# Margin comments on emitter crowding: limits and scaling of the Hauser solution

**1. What is being solved.** An npn emitter stripe occupies $0<x<w$ and has length $l$. The base contact lies on the side $x=0$. Let $i(x)$ be the lateral base current, $V(x)$ the local base–emitter voltage, $J(x)$ the base-current density crossing the junction, and $V_T=kT/q$. The premises are a constant pinched sheet resistance $R_s$, a thin base, an equipotential emitter, uniform temperature, $J=J_s e^{V/V_T}$, and $i(w)=0$. Then

$$\frac{dV}{dx}=-\frac{R_s i}{l},\qquad \frac{di}{dx}=-lJ,\qquad \frac{d^2i}{dx^2}=-\frac{R_s}{V_Tl}\,i\,\frac{di}{dx}.$$

One integration gives $di/dx=-(R_s/2V_Tl)(i^2+c^2)$ with a constant $c$. A second, with $i(w)=0$ and $i(0)=I_B$, gives

$$i=\frac{2V_Tl}{R_sw}Z\tan\!\left[Z\left(1-\frac xw\right)\right],\qquad \frac{J(x)}{J(0)}=\frac{\cos^2Z}{\cos^2[Z(1-x/w)]},$$

$$Z\tan Z=\frac{\Lambda}{2},\qquad \Lambda=\frac{I_BR_sw}{V_Tl},\qquad 0<Z<\frac{\pi}{2}.$$

If the local current gain is constant, the emitter current density has the same profile.

**2. Why there is one group.** Count lengths along $x$ and along the stripe as separate dimensions. This is allowed because the equations contain $l$ only in $R_s/l$ and $lJ$. The five quantities $I_B,R_s,w,l,V_T$ then have four independent dimensions, which leaves $\Lambda$. At fixed $I_B$ the prefactor $J_s$ shifts $V(0)$ and leaves the profile unchanged.

**3. Two closed forms that make the limits easy.** Define the effective width by $I_B=J(0)\,l\,w_{\rm eff}$, and the dissipation resistance by $I_B^2r=\int_0^w (R_s/l)\,i^2dx$. Integration gives

$$\frac{w_{\rm eff}}{w}=\frac{\sin 2Z}{2Z}=\frac{2}{\Lambda}\sin^2Z,$$

$$\frac{rl}{R_sw}=\frac{\tan Z-Z}{Z\tan^2Z}=\frac2\Lambda-\frac{4Z^2}{\Lambda^2}.$$

**4. A second base resistance.** The slope of the terminal characteristic defines $r_{\rm ex}=dV(0)/dI_B-V_T/I_B$, for slow changes at constant temperature. From $J(0)\propto Z^2/\cos^2Z$ and $I_B\propto Z\tan Z$, logarithmic differentiation gives

$$\frac{I_B}{V_T}\frac{dV(0)}{dI_B}=\frac{2+\Lambda}{1+w/w_{\rm eff}}.$$

**5. Leading corrections.** For small $\Lambda$, inverting $Z^2+Z^4/3+2Z^6/15+\dots=\Lambda/2$ yields

$$Z^2=\frac\Lambda2-\frac{\Lambda^2}{12}+\frac{\Lambda^3}{90}+\dots$$

For large $\Lambda$, put $Z=\pi/2-\delta$. Then $(\pi/2-\delta)\cot\delta=\Lambda/2$ gives $\delta=\pi/(\Lambda+2)+O(\Lambda^{-3})$. Inserting these into comments 3 and 4, and into $\Delta V=V(0)-V(w)=-2V_T\ln\cos Z$, gives the table.

| Quantity | $\Lambda\ll1$ | $\Lambda\gg1$ | Leading terms meet at |
|---|---|---|---|
| $w_{\rm eff}/w$ | $1-\Lambda/3$ | $(2/\Lambda)(1-\pi^2/\Lambda^2)$ | $\Lambda=2$ |
| $rl/(R_sw)$ | $1/3-2\Lambda/45$ | $2/\Lambda-\pi^2/\Lambda^2$ | $\Lambda=6$ |
| $r_{\rm ex}l/(R_sw)$ | $1/3-\Lambda/15$ | $(1/\Lambda)(1-2\pi^2/\Lambda^2)$ | $\Lambda=3$ |
| $\Delta V/V_T$ | $\Lambda/2-\Lambda^2/24$ | $2\ln[(\Lambda+2)/\pi]$ | – |

The crossover therefore depends on the quantity asked for. At $\Lambda=2$ the effective width is 0.575 of $w$. At $\Lambda=6$ the resistance $r$ is 0.526 of its low-current value.

The effective width falls off first as $\Lambda$ rises, followed by $r_{\rm ex}$ and then $r$. The full results for these three quantities are plotted against $\Lambda$, each divided by its limit for $\Lambda\to0$, i.e. by $w$ for the width and by $R_sw/(3l)$ for the resistances. The kinked lines join the leading terms of the table, with kinks at $\Lambda=2$, 3 and 6, and each full curve passes smoothly below its kink.

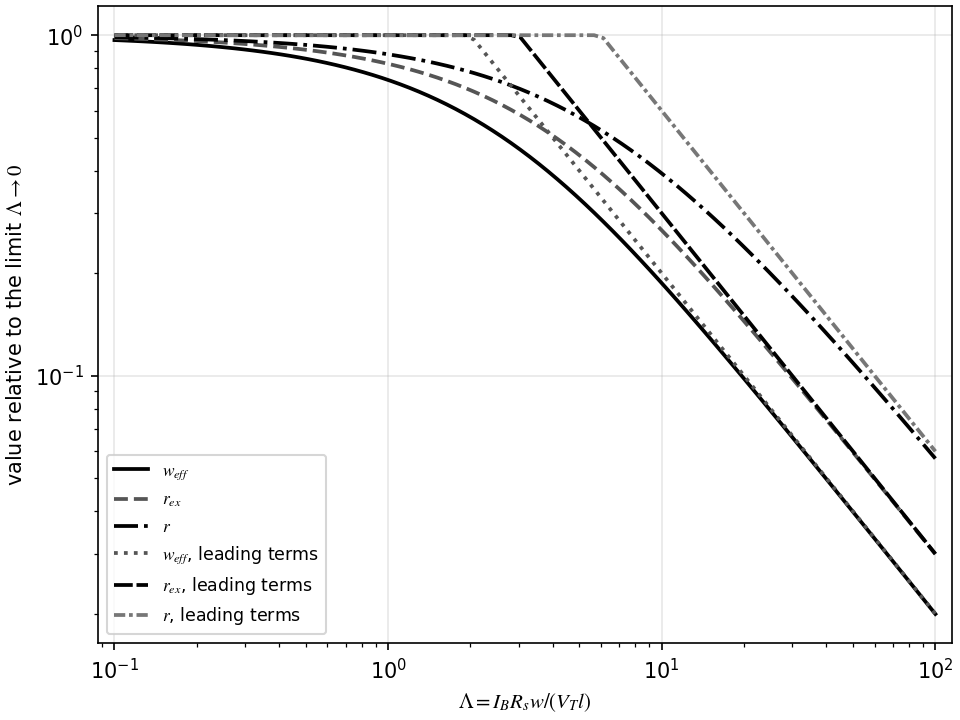

**6. Each parameter in turn.** Small $I_B$, $R_s$ or $w$, and large $l$ or $T$, lead to the left column; the opposite changes lead to the right one. Here $T$ varies with $R_s$ held fixed. In physical units,

$$r\simeq\frac{R_sw}{3l}-\frac{2I_BR_s^2w^2}{45V_Tl^2}\quad(\Lambda\ll1),$$

$$r\simeq\frac{2V_T}{I_B}-\frac{\pi^2V_T^2l}{I_B^2R_sw}\quad(\Lambda\gg1).$$

The leading term at low current contains neither $I_B$ nor $T$. At high current it contains neither $R_s$ nor the geometry. The effective width tends to $2V_Tl/(I_BR_s)$, in which $w$ has dropped out.

**7. Why one third, and why $2V_T$.** Integrating $\int i\,(-dV)$ by parts shows that $I_Br$ is the mean of $V(0)-V(x)$ weighted with the injected current. It is not the end-to-end drop. At small $\Lambda$ the two are $I_BR_sw/(3l)$ and $I_BR_sw/(2l)$. At large $\Lambda$ the mean saturates at $2V_T$, while the full drop grows logarithmically.

The two resistances also part: $r\to2V_T/I_B$, but $r_{\rm ex}\to V_T/I_B$. A value taken from heat and one taken from the slope agree in the limit $\Lambda\to0$ and differ by a factor of 2 in the limit $\Lambda\to\infty$.

**8. Fixed voltage instead of fixed current.** If $V(0)$ is set, $J(0)$ is known, and the natural length is

$$L=\sqrt{\frac{2V_T}{R_sJ(0)}},\qquad \frac wL=\frac{Z}{\cos Z},\qquad w_{\rm eff}=L\sin Z.$$

For $w\ll L$, $w_{\rm eff}\simeq w[1-\tfrac23(w/L)^2]$. For $w\gg L$, $w_{\rm eff}\simeq L[1-\pi^2L^2/(8w^2)]$. The leading terms meet at $w=L$. In the wide limit $I_B\to lLJ(0)\propto e^{V(0)/2V_T}$, so crowding alone produces an apparent ideality factor of 2.

**9. Two contacts.** With equal contacts at $x=0$ and $x=w$, each half has width $w/2$ and carries $I_B/2$. Its group is $\Lambda/4$, and the total resistance is half that of one half-stripe:

$$r_2=\frac{R_sw}{4l}\,\frac{\tan Z_2-Z_2}{Z_2\tan^2Z_2},\qquad Z_2\tan Z_2=\frac\Lambda8.$$

At low current $r_2\to R_sw/(12l)$, a gain of 4 over one contact. At high current $r_2\to2V_T/I_B$, and the gain in resistance disappears. The effective width then keeps a gain of 4, since it tends to $8V_Tl/(I_BR_s)$.

**10. Numbers for a resistive base.** Take a model GaN HBT at 300 K with a Mg-doped base. All its parameters are assumed: neutral base thickness $t_B=$ 100 nm, hole density $p=$ 5 × 10¹⁷ cm⁻³, hole mobility $\mu_p=$ 10 cm²/(V s), $w=$ 4 µm and $l=$ 50 µm. Then $R_s=1/(qp\mu_pt_B)=$ 125 kΩ per square, and the low-current limit is $R_sw/(3l)=$ 3.33 kΩ. For one contact:

| $I_B$ (µA) | $\Lambda$ | $Z$ | $J(w)/J(0)$ | $w_{\rm eff}$ (µm) | $r$ (kΩ) | $r_{\rm ex}$ (kΩ) |
|---|---|---|---|---|---|---|
| 0.1 | 0.0386 | 0.139 | 0.981 | 3.95 | 3.31 | 3.30 |
| 1 | 0.386 | 0.426 | 0.829 | 3.53 | 3.16 | 3.08 |
| 10 | 3.86 | 1.07 | 0.234 | 1.59 | 2.13 | 1.72 |
| 30 | 11.6 | 1.34 | 0.0510 | 0.655 | 1.19 | 0.786 |

In every row $w_{\rm eff}$ exceeds five base thicknesses. In the last row a second contact lowers $r$ by a factor of 2.02, instead of the low-current factor of 4.

**11. Where this device crosses over.** The width criterion $\Lambda=2$ is met at $I_B=2V_Tl/(R_sw)=$ 5.18 µA, and the criterion $\Lambda=6$ for $r$ at three times that current. At $I_B=$ 10 µA, changing one parameter alone brings the model to $\Lambda=2$:

| Parameter changed | Value at $\Lambda=2$ |
|---|---|
| $w=2V_Tl/(I_BR_s)$ | 2.07 µm |
| $l=I_BR_sw/(2V_T)$ | 96.6 µm |
| $R_s=2V_Tl/(I_Bw)$ | 64.6 kΩ per square |
| $T=qI_BR_sw/(2kl)$, with $R_s$ fixed | 579 K |

Since the crossover current varies as $l/(R_sw)$, a base with ten times the sheet resistance needs a stripe ten times narrower to keep it at the same length.